STEADY-STATE KALMAN GAIN FOR A DRIFTING Ge FLUX: SOLUTION KEY

PROBLEM

An effusion cell deposits Ge on a Si substrate. Reflectometry supplies thickness readings of the growing film, and each window of readings is reduced to one growth-rate estimate. The cell drifts from window to window, and the estimates are noisy.

(a) Find the variance of one rate estimate.
(b) Find the gain that minimises the error variance after a new estimate arrives.
(c) Find the steady prediction variance P and the steady gain K.
(d) Show that the variance converges to P, and that no other preset gains do better.
(e) Confirm the result by minimising over constant gains.
(f) Find the gain for slow drift, and the weights given to past estimates.
(g) Evaluate the gain and one update for a model Ge flux.

PREMISES AND CONVENTIONS

1. The film is planar, every arriving Ge atom is incorporated, and the film has a fixed number N of Ge atoms per volume. The flux J (atoms per area and time) then gives the growth rate x = J/N. The flux is tracked through x.

2. The rate has the constant value x_k during window k and changes between windows as a random walk:

   x_(k+1) = x_k + w_k, with mean(w_k) = 0 and var(w_k) = Q > 0.

3. The rate estimate from window k is

   y_k = x_k + v_k, with mean(v_k) = 0 and var(v_k) = R > 0.

4. All w_k and v_k are mutually uncorrelated. Q and R are known and constant.

5. Before y_k is used, the prediction of x_k is a_k. After it is used, the estimate of x_k is b_k. The recursion is

   b_k = a_k + L_k (y_k − a_k),
   a_(k+1) = b_k.

   The gains L_k are preset numbers, which do not depend on the readings. The second line follows the zero mean of w_k.

6. The first prediction a_1 has an error of zero mean and finite variance P_1, uncorrelated with all w_k and v_k.

"Prediction variance" means var(x_k − a_k), the value before y_k is used. "Optimal" means least error variance among recursions of the form in premise 5.

SOLUTION

(a) Variance of one rate estimate

A window holds n thickness readings at spacing τ, numbered j = 0, 1, …, n−1:

   h_j = h_start + x τ j + ε_j.

The reading errors ε_j have zero mean, variance σ² and no mutual correlation. The starting thickness h_start is fitted anew in each window. With the mean index c = (n−1)/2 and

   D = Σ_j (j − c)² = n(n² − 1)/12,

the least-squares slope is

   y = [Σ_j (j − c) h_j] / (τ D).

Since Σ_j (j − c) = 0, the starting thickness drops out. Since Σ_j (j − c) j = D, the rate enters with factor 1. What remains is

   y = x + [Σ_j (j − c) ε_j] / (τ D).

The errors are uncorrelated, so their variances add:

   R = σ² D/(τ² D²) = 12 σ² / [τ² n(n² − 1)].

Different windows share no reading. Their errors v_k are therefore uncorrelated, as premise 4 requires.

(b) The gain at one step

Let P_k = var(x_k − a_k). Substituting y_k = x_k + v_k into the update gives

   x_k − b_k = (1 − L_k)(x_k − a_k) − L_k v_k.

The prediction error x_k − a_k is built from the initial error and from w and v of earlier windows. It is uncorrelated with v_k, so the cross term vanishes:

   var(x_k − b_k) = (1 − L_k)² P_k + L_k² R.

The mean error also stays zero, so this variance is the mean square error. Completing the square in L_k gives

   (1 − L_k)² P_k + L_k² R
      = (P_k + R) [L_k − P_k/(P_k + R)]² + P_k R/(P_k + R).

The first term is never negative and vanishes at one value of L_k. The optimal gain and the remaining variance are

   K_k = P_k/(P_k + R),
   var(x_k − b_k) = P_k R/(P_k + R) = K_k R.

(c) The steady state

The next prediction error is

   x_(k+1) − a_(k+1) = (x_k − b_k) + w_k.

The step w_k is uncorrelated with x_k − b_k, which contains earlier steps and readings up to window k. The variances add:

   P_(k+1) = f(P_k), where f(p) = Q + pR/(p + R).

In the steady state P_(k+1) = P_k = P. Multiplying P = Q + PR/(P + R) by P + R gives

   P² + PR = QP + QR + PR,
   P² − QP − QR = 0.

The product of the two roots is −QR < 0, so one root is positive and one is negative. A variance cannot be negative, hence

   P = [Q + √(Q² + 4QR)]/2.

The steady gain is

   K = P/(P + R).

The quadratic also reads P² = Q(P + R). Dividing by P(P + R) gives the shorter form

   K = Q/P.

Inserting P and multiplying numerator and denominator by √(Q² + 4QR) − Q yields

   K = 2Q/[Q + √(Q² + 4QR)]
     = [√(Q² + 4QR) − Q]/(2R).

Solving K = P/(P + R) for P gives P = KR/(1 − K). Together with K = Q/P this becomes

   K² R = Q(1 − K).

The gain depends on the ratio Q/R alone. Expressing the problem in flux instead of growth rate multiplies both variances by N² and leaves K unchanged.

(d) Convergence and optimality

For any two variances p and r that are not negative,

   f(p) − f(r) = R² (p − r)/[(p + R)(r + R)].

Two conclusions follow.

Convergence. Set p = P_k and r = P, and use f(P) = P and R/(P + R) = 1 − K:

   P_(k+1) − P = [R/(P_k + R)] (1 − K)(P_k − P).

The bracket is at most 1, so

   |P_(k+1) − P| ≤ (1 − K) |P_k − P|.

Since 0 < K < 1, the distance to P shrinks at least geometrically. P_k converges to P from every finite starting variance, and K_k converges to K.

Optimality. The same difference formula shows that f increases with its argument. Let another preset gain sequence L_k start from the same P_1 and produce prediction variances V_k. By part (b), no gain makes the next variance smaller than f(V_k), so

   V_(k+1) ≥ f(V_k).

If V_k ≥ P_k, then f(V_k) ≥ f(P_k) = P_(k+1), and therefore V_(k+1) ≥ P_(k+1). The induction starts from V_1 = P_1. A sacrifice of accuracy in one window thus cannot lower the error in a later one.

(e) Confirmation with constant gains

Keep a constant gain L with 0 < L < 2. The prediction error then obeys

   x_(k+1) − a_(k+1) = (1 − L)(x_k − a_k) − L v_k + w_k.

Its three terms are uncorrelated, so the variance obeys

   V_(k+1) = (1 − L)² V_k + L² R + Q.

Because (1 − L)² < 1, V_k converges to the fixed point. With 1 − (1 − L)² = L(2 − L), the fixed point is

   V(L) = (Q + L² R)/[L(2 − L)].

Differentiation gives

   dV/dL = 2[L² R − Q(1 − L)]/[L(2 − L)]².

The square bracket in the numerator increases with L, because its derivative 2LR + Q is positive. It equals −Q at L = 0 and is positive at L = 1. It therefore changes sign once, from negative to positive, and V has its minimum where

   L² R = Q(1 − L).

This is the relation found for K in part (c). It has one positive root, so L = K. The minimum value is V(K) = P, since P satisfies the same fixed-point equation when L = K.

(f) Slow drift and the weights of past estimates

Let s = √(Q/R). Dividing the numerator and denominator of K = [√(Q² + 4QR) − Q]/(2R) by R gives

   K = s√(1 + s²/4) − s²/2.

Expansion for small s gives

   K = s − s²/2 + s³/8 + O(s⁵).

Hence K/√(Q/R) → 1 as Q/R → 0. This is the slow-drift limit:

   K ≈ √(Q/R) for Q ≪ R.

The relation K² = s²(1 − K) shows the direction of the error. Since 0 < K < 1, it gives K < s, so the slow-drift formula overestimates the gain at every nonzero drift. The prediction variance in the same limit follows from P = Q/K:

   P ≈ √(QR) for Q ≪ R.

The full steady gain K is compared with the slow-drift formula √(Q/R) over a range of drift ratios Q/R, the only parameter on which either depends. The two curves merge at small Q/R and separate as the drift grows. At Q = R the formula already gives 1, while K is 0.618 and stays below 1 at every ratio.

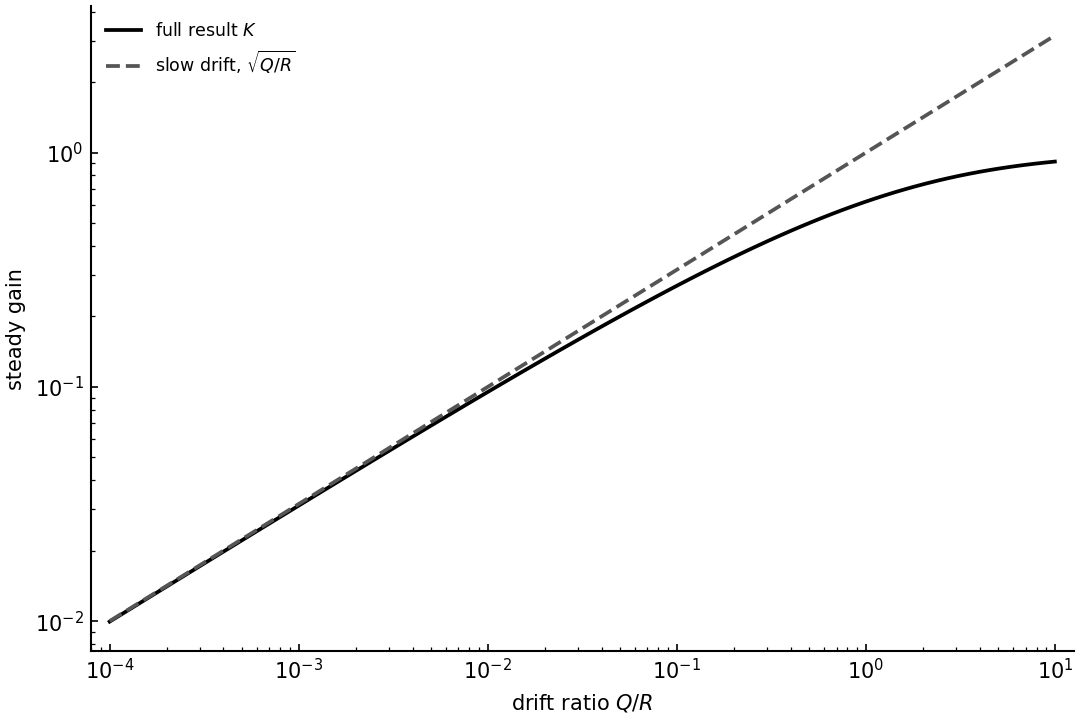

With the steady gain, the recursion for the prediction is

   a_(k+1) = (1 − K) a_k + K y_k.

Repeated substitution over m windows gives

   a_(k+1) = (1 − K)^m a_(k+1−m) + Σ K(1 − K)^j y_(k−j),

where j runs from 0 to m−1. As m grows, the factor (1 − K)^m tends to zero. The estimate that is j windows old then carries the weight K(1 − K)^j. These weights sum to 1, and their mean age is

   Σ j K(1 − K)^j = (1 − K)/K windows,

where the newest estimate has age zero. A smaller Q/R lowers K and lengthens this memory.

(g) Numerical illustration: a model Ge flux on Si

Data. Each window holds n = 20 thickness readings at a spacing of τ = 1 s. The standard deviation of one thickness reading is assumed to be σ = 0.2 Å. The standard deviation of the flux step between windows, expressed as a growth rate, is assumed to be √Q = 0.001 Å/s. The filter has reached its steady state. It predicts 0.2 Å/s for the current window, and the new slope fit returns 0.212 Å/s.

Step 1: measurement noise. From part (a),

   R = 12σ²/[τ² n(n² − 1)] = 6.02 × 10⁻⁵ Å²/s²,
   √R = 0.00776 Å/s.

Step 2: drift ratio. With Q = 1.00 × 10⁻⁶ Å²/s²,

   Q/R = 0.0166.

Step 3: prediction variance. From part (c),

   P = [Q + √(Q² + 4QR)]/2 = 8.27 × 10⁻⁶ Å²/s²,
   √P = 0.00288 Å/s.

Step 4: gain.

   K = P/(P + R) = 0.121.

The slow-drift formula gives √(Q/R) = 0.129, which exceeds K by 6.65 percent.

Step 5: update. The new estimate differs from the prediction by 0.0120 Å/s. The filter accepts the fraction K of this difference:

   b = a + K(y − a) = 0.2015 Å/s.

This value is also the prediction for the next window.

Step 6: uncertainty. The standard deviation after the update is

   √(KR) = 0.00270 Å/s.

This is the fraction √K = 0.348 of the standard deviation of a single slope fit. The mean age of the information in the estimate is (1 − K)/K = 7.27 windows, or 145 s for windows of duration nτ.

These numbers belong to the model with the assumed σ and √Q.

FINAL RESULT

For a random-walk flux with step variance Q and uncorrelated measurement noise of variance R,

   P = [Q + √(Q² + 4QR)]/2,
   K = P/(P + R) = Q/P,
   K → √(Q/R) as Q/R → 0.

For the model Ge flux, K = 0.121 and the updated growth rate is 0.2015 Å/s.